# Glass transition of a calixarene–crosslinker film from entropy continuity

**The statement.** A homogeneous film contains mass fractions $w_1$ of a calixarene molecular glass and $w_2=1-w_1$ of a crosslinker that has not reacted. The pure components have glass transitions at the absolute temperatures $T_{g1}$ and $T_{g2}$. Their heat-capacity steps, liquid minus glass and per unit mass, are $\Delta C_i>0$ and do not depend on temperature. For ideal mixing,

$$\ln T_g=\frac{\sum_i w_i\,\Delta C_i\ln T_{gi}}{\sum_i w_i\,\Delta C_i}.\tag{1}$$

If $\Delta C_iT_{gi}$ has the same value for both components and the $T_{gi}$ are close, this reduces to the Fox equation

$$\frac1{T_g}=\sum_i\frac{w_i}{T_{gi}}.\tag{2}$$

The comments below derive both lines and test them on a cell with three coordinates.

## Comment 1. On "the entropy is continuous at $T_g$"

Continuity alone does not fix $T_g$. A liquid that is arrested at some temperature has, at that moment, the entropy of the liquid, whatever the temperature of arrest. An equation for $T_g$ appears once the entropy of the mixed glass is specified independently. The premise is additivity on both branches:

$$s^{l}=\sum_i w_i s_i^{l}+\Delta s_{\rm mix}^{l},\qquad s^{g}=\sum_i w_i s_i^{g}+\Delta s_{\rm mix}^{g}.$$

Here $s_i^{l}(T)$ and $s_i^{g}(T)$ are the branches of the pure components, extended past $T_{gi}$ where needed. They meet at $T_{gi}$, so

$$s_i^{l}(T)-s_i^{g}(T)=\int_{T_{gi}}^{T}\frac{\Delta C_i}{T'}\,dT'=\Delta C_i\ln\frac{T}{T_{gi}}.$$

Ideal mixing means here that $\Delta s_{\rm mix}^{l}=\Delta s_{\rm mix}^{g}$. Setting $s^l=s^g$ at $T_g$ then gives

$$\sum_i w_i\,\Delta C_i\ln\frac{T_g}{T_{gi}}=0,\tag{3}$$

which is equation (1). The left side rises strictly with $T_g$ because each $\Delta C_i$ is positive, so the solution is unique.

The logarithms in (1) contain temperatures with a unit. A change of unit adds the same constant to both sides, since the weights $w_i\Delta C_i/\sum_j w_j\Delta C_j$ sum to one.

## Comment 2. A cell in which the heat-capacity step is constant

Take a cell with three independent classical coordinates, two belonging to the calixarene and one to the crosslinker. A coordinate $q$ of component $i$ has the energy $\kappa_iq^2/2$. In the liquid it is in equilibrium. In the glass it is frozen, and its distribution over the ensemble of cells no longer changes. Momenta and all other motions are taken to contribute equally to liquid and glass, and the model contains no volume change.

The equilibrium distribution is a Gaussian of variance $k_BT/\kappa_i$. With a fixed unit of length $\ell$, its entropy is

$$S_i^{l}(T)=\frac{k_B}{2}\ln\frac{2\pi e\,k_BT}{\kappa_i\ell^2}.$$

In the pure glass the distribution is the one at $T_{gi}$, so $S_i^{g}=S_i^{l}(T_{gi})$ at every temperature. The difference is

$$S_i^{l}(T)-S_i^{g}=\frac{k_B}{2}\ln\frac{T}{T_{gi}}.$$

The mean potential energy is $k_BT/2$ in the liquid and constant in the glass. Each coordinate therefore contributes a step of $k_B/2$, independent of temperature, as equation (1) requires.

The residual entropy of the mixed cell is taken as the sum of the pure residual entropies. Continuity then reads

$$\frac{k_B}{2}\left[2\ln\frac{T_g}{T_{g1}}+\ln\frac{T_g}{T_{g2}}\right]=0,\qquad T_g=\left(T_{g1}^2\,T_{g2}\right)^{1/3}.\tag{4}$$

The transition temperature is the geometric mean over coordinates. The stiffnesses $\kappa_i$ and the length $\ell$ have dropped out.

The pure transition temperatures are inputs of the model. With the assumed values $T_{g1}=$ 400 K and $T_{g2}=$ 300 K, equation (4) gives $T_g=$ 363.4 K.

## Comment 3. From coordinates to mass fractions

Let $\mu_i$ be the mass of component $i$ per frozen coordinate, and let the cell contain $\nu_i$ such coordinates. Its mass is $M=\nu_1\mu_1+\nu_2\mu_2$, and

$$w_i=\frac{\nu_i\mu_i}{M},\qquad \Delta C_i=\frac{k_B}{2\mu_i},\qquad w_i\,\Delta C_i=\frac{k_B}{2M}\,\nu_i.$$

The mass per coordinate cancels in the product. The weights in (1) are thus the coordinate fractions $\varphi_i=\nu_i/(\nu_1+\nu_2)$.

Assume $\mu_1=$ 16 amu and $\mu_2=$ 12 amu. The model then has $\Delta C_1=$ 260 J/(kg K) and $\Delta C_2=$ 346 J/(kg K). For the three-coordinate cell the crosslinker mass fraction is $w_2=$ 0.273. With these values the general equation (1) gives 363.4 K, in agreement with (4).

If the heat-capacity steps are left out and $\ln T_{gi}$ is weighted by $w_i$ alone, the result is 369.8 K. That average counts grams, whereas the entropy balance counts coordinates. For the same reason, mass fractions go with steps per unit mass, and mole fractions with steps per mole.

## Comment 4. On "the entropy of mixing drops out"

The entropy of mixing cancels; it need not vanish. If the molecules can be placed in $W$ equally likely ways, and the glass retains this disorder, both branches contain $k_B\ln W$. The difference contains neither term.

A coupling shows what happens when the cancellation fails. Add the energy $\gamma q_1q_3$ between one calixarene coordinate and the crosslinker coordinate. The stiffness matrix of the cell is

$$\mathsf K=\begin{pmatrix}\kappa_1&0&\gamma\\0&\kappa_1&0\\\gamma&0&\kappa_2\end{pmatrix},\qquad \det\mathsf K=\kappa_1^2\kappa_2(1-r^2),\qquad r^2=\frac{\gamma^2}{\kappa_1\kappa_2}<1.$$

The liquid has the covariance matrix $k_BT\,\mathsf K^{-1}$, and its entropy contains $\tfrac12k_B\ln\det(k_BT\,\mathsf K^{-1})$. The coupling thus adds

$$\delta S=-\frac{k_B}{2}\ln(1-r^2)$$

to the liquid. If the residual entropy of the glass is still the sum of the pure values, continuity gives

$$T_g=\left[T_{g1}^2T_{g2}(1-r^2)\right]^{1/3}.$$

For an assumed $r=$ 0.3 this is 352.2 K, below the ideal value. If the glass contains the same $\delta S$, the term cancels and (4) returns. Ideal mixing in (1) is therefore a condition on the difference between the two branches.

## Comment 5. What the mixed glass inherits

Additivity fixes the sum of the residual entropies and leaves the individual widths free. When the mixed cell is arrested at $T_g$, a coordinate of component $i$ has the variance $k_BT_g/\kappa_i$. Relative to the pure glasses, the variance is multiplied by 0.909 for each calixarene coordinate and by 1.21 for the crosslinker coordinate. Equation (4) makes the product of the three factors equal to one.

Additive residual energies would be a different premise. The frozen energy per coordinate in a pure glass is $k_BT_{gi}/2$, so equating the energies of liquid and glass gives

$$\sum_i\nu_i(T_g-T_{gi})=0.$$

This is the arithmetic mean over coordinates, 366.7 K for the cell. The geometric mean in (4) thus comes from the choice of entropy as the additive residual quantity.

## Comment 6. On "this reduces to the Fox equation"

Put $\Delta C_i=A/T_{gi}$ with a common constant $A$. Equation (3) becomes

$$\sum_i\frac{w_i}{T_{gi}}\ln\frac{T_g}{T_{gi}}=0.\tag{5}$$

Since $T_g$ is a weighted geometric mean, it lies between the $T_{gi}$. If these are close, each ratio $T_{gi}/T_g$ is close to one, and to first order

$$\ln\frac{T_g}{T_{gi}}\approx1-\frac{T_{gi}}{T_g}.$$

Inserted in (5), this gives $\sum_iw_i/T_{gi}=(1/T_g)\sum_iw_i=1/T_g$, the Fox equation.

The expansion $\ln(T_g/T_{gi})\approx T_g/T_{gi}-1$ has the same first order but leads to another formula:

$$T_g\approx\frac{\sum_iw_i/T_{gi}}{\sum_iw_i/T_{gi}^2}.$$

The cell shows how the two are related. Its assumed masses satisfy $\mu_1/\mu_2=T_{g1}/T_{g2}$, so $\Delta C_iT_{gi}$ is the same for both components. Then $w_i/T_{gi}$ is proportional to $\nu_i$, and the three formulas become three means over coordinates:

| Formula | Mean over coordinates | Value (K) |
|---|---|---|
| Expansion in $T_g/T_{gi}$ | harmonic | 360.0 |
| Entropy continuity, (1) | geometric | 363.4 |
| Fox equation, (2) | arithmetic | 366.7 |

The order of the values follows from $1-1/x\le\ln x\le x-1$ for $x>0$. Under the condition of constant $\Delta C_iT_{gi}$, the Fox value $T_F$ is therefore never below the value $T_g$ from (1).

The Fox equation is compared with entropy continuity and with the expansion in $T_g/T_{gi}$ in the figure, where $T_{g2}$ varies for the cell with two calixarene coordinates and one crosslinker coordinate. The value $T_{g1}=$ 400 K is held fixed, and $\mu_2$ is changed in proportion to $T_{g2}$ so that $\Delta C_iT_{gi}$ stays the same for both components. The three curves touch at $T_{g2}=T_{g1}$ and separate on both sides, with entropy continuity always between the other two.

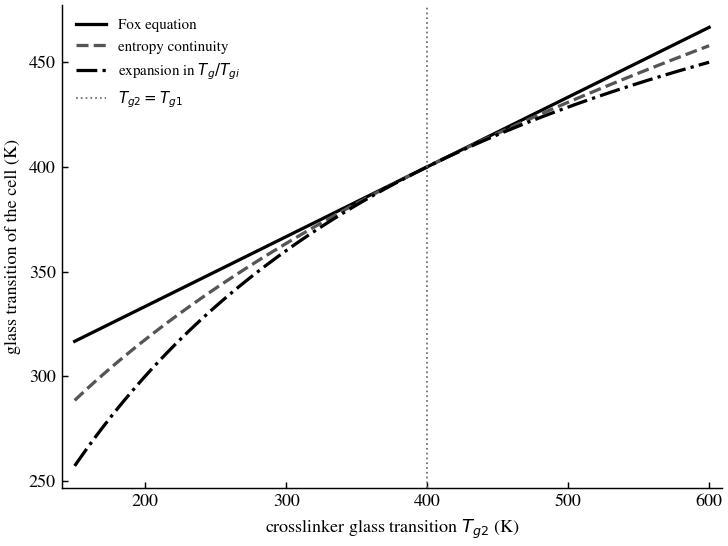

With $d=\ln(T_{g1}/T_{g2})$, the gap is

$$\ln\frac{T_F}{T_g}=\ln\left(\varphi_1e^{d}+\varphi_2\right)-\varphi_1d=\frac{\varphi_1\varphi_2}{2}\,d^2+O(d^3).\tag{6}$$

The first order vanishes, which is the precise content of "reduces to". For the cell, the left side of (6) is 0.00888 and the quadratic term is 0.00920.

Other cells with the same assumed parameters give the following values:

| $\nu_1:\nu_2$ | $w_2$ | $T_g$ from (1) (K) | $T_F$ from (2) (K) |
|---|---|---|---|
| 2 : 1 | 0.273 | 363.4 | 366.7 |
| 1 : 1 | 0.429 | 346.4 | 350.0 |
| 1 : 2 | 0.600 | 330.2 | 333.3 |

## Comment 7. A Fox equation without close transition temperatures

The closeness of the $T_{gi}$ is needed because $\Delta C_i$ was held constant in temperature. Replace that premise by $\Delta C_i(T)=B/T$, with the same $B$ for both components, and keep additivity and ideal mixing. The entropy difference of a pure component becomes

$$\int_{T_{gi}}^{T_g}\frac{B}{T^2}\,dT=B\left(\frac1{T_{gi}}-\frac1{T_g}\right).$$

Weighting by $w_i$ and setting the sum to zero gives equation (2) for any spread of the $T_{gi}$. At each pure transition, $\Delta C_i(T_{gi})\,T_{gi}=B$, so the product rule of Comment 6 is satisfied here too. The gap in (6) therefore stems from the temperature dependence assumed for the heat-capacity steps between the two pure transitions.